# How to read trapped charge and threshold shift from a field profile

A plot of field against depth in a gate stack also holds the stored charge, even when no charge axis is drawn. This tutorial extracts two quantities from such a plot: the number of trapped electrons per area, $N$, and the threshold shift they cause, $U$.

The example is a model of a charge-trap memory cell, with layer constants close to those of silicon dioxide, silicon nitride and aluminium oxide. Cells A and B have the same stack. Both started empty and were programmed for 1 ms, A at 14.8 V and B at 18.2 V (gate voltage less flat-band voltage and surface potential). The trapped electrons are treated as a thin sheet inside the storage layer.

## Step 1: Sort the jumps

A field profile can jump for two reasons.

- **The material changes.** With no trapped charge at the interface, the product $\varepsilon_r F$ of relative permittivity and field strength is the same on both sides. The ratio of the two fields is then fixed by the permittivities, whatever the voltage.
- **There is charge.** Here $\varepsilon_r F$ itself changes, by $qN/\varepsilon_0$, where $q$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity.

Try this on the dotted line at 4.5 nm. Going right, each curve should fall to $3.9/7.1 = 0.55$ of its value, and both do. At 12.9 nm the factor is $7.1/9.0 = 0.79$, again for both. These jumps tell you about the dielectrics and nothing about the stored electrons, although one of them is the largest jump on cell A's curve.

Now look at the dashed line. The material is the same on both sides, yet the field rises, and by very different amounts in the two cells. This is the jump to measure.

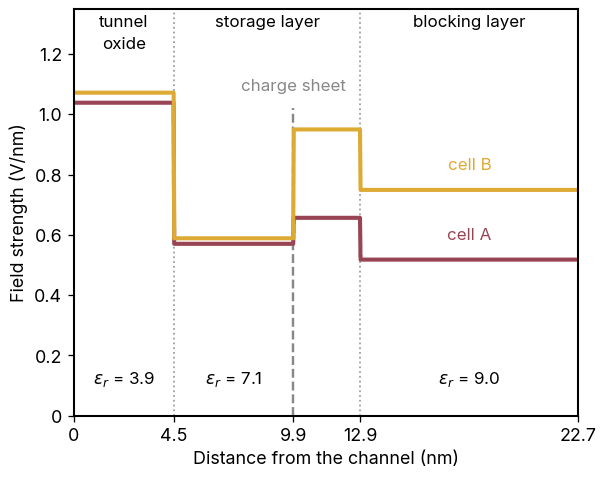

Its direction gives the sign of the charge. The gate is on the right and positive, so field lines run from it towards the channel. Some end on the trapped electrons, which leaves a weaker field on the channel side.

## Step 2: Turn the jump into electrons

Call the height of the jump at the dashed line $\Delta F$. Then

$$N = \frac{\varepsilon_0}{q}\,\varepsilon_r\,\Delta F = \frac{7.1\,\Delta F}{18.1\ \text{V nm}},$$

since $q/\varepsilon_0 = 18.1$ V nm. For cell B, the two yellow plateaus beside the dashed line differ by about 0.36 V/nm, so

$$N \approx \frac{7.1 \times 0.36}{18.1}\ \text{nm}^{-2} = 0.14\ \text{nm}^{-2} = 1.4\times10^{13}\ \text{cm}^{-2}.$$

An error of 0.01 V/nm in $\Delta F$ changes $N$ by $4\times10^{11}$ cm⁻². That is about 3% for cell B, but a much larger share for cell A, so read the red plateaus with care.

There is a second route, which avoids the storage layer altogether. Take $9.0\,F$ in the blocking layer, subtract $3.9\,F$ in the tunnel oxide, and divide by 18.1 V nm. This works even when the electrons are spread through the storage layer and the sharp jump becomes a ramp, because the outer fields register the total charge between them.

## Step 3: Turn the jump into a threshold shift

The threshold shift is the extra gate voltage needed to restore the channel-side field that the empty stack would have. That extra voltage drops entirely between the sheet and the gate: across 3.0 nm of storage layer and 9.8 nm of blocking layer. Converted to an equivalent thickness of storage material, the path is

$$3.0 + 9.8\times\frac{7.1}{9.0} = 10.7\ \text{nm},$$

so $U = 10.7\ \text{nm}\times\Delta F$. For cell B this gives about 3.9 V.

Position matters here, as it did not for $N$. The same electrons placed closer to the gate would make the same jump but a smaller threshold shift. For a spread-out charge, measure the path from its centroid.

## Step 4: Do cell A, then check it

Read $\Delta F$ from the red curve and multiply by 10.7 nm. Then test your result against a part of the figure you haven't used for it: the gap between the two curves in the tunnel oxide.

That gap is only about 0.03 V/nm. The whole stack is electrically equivalent to 13.4 nm of tunnel oxide, so the gap accounts for $0.03\times13.4 \approx 0.4$ V of the 3.4 V difference in gate voltage. The other 3.0 V must be the difference in threshold shift. Cell A should therefore come out near $3.9 - 3.0 = 0.9$ V.

The check also shows how programming regulates itself. Tunnelling current rises steeply with field, so a higher gate voltage fills traps quickly until their charge has pulled the tunnel field back down. After 1 ms, most of the added voltage has become threshold shift, and the added field sits on the gate side of the sheet.

That is also where cell B needs caution. At its blocking-layer field, electrons may escape to the gate, a leak the model omits. A real cell programmed this way could hold less charge than the yellow curve implies. The reading method would still apply, but to a profile with a smaller jump.

The run behind this took 0.05 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
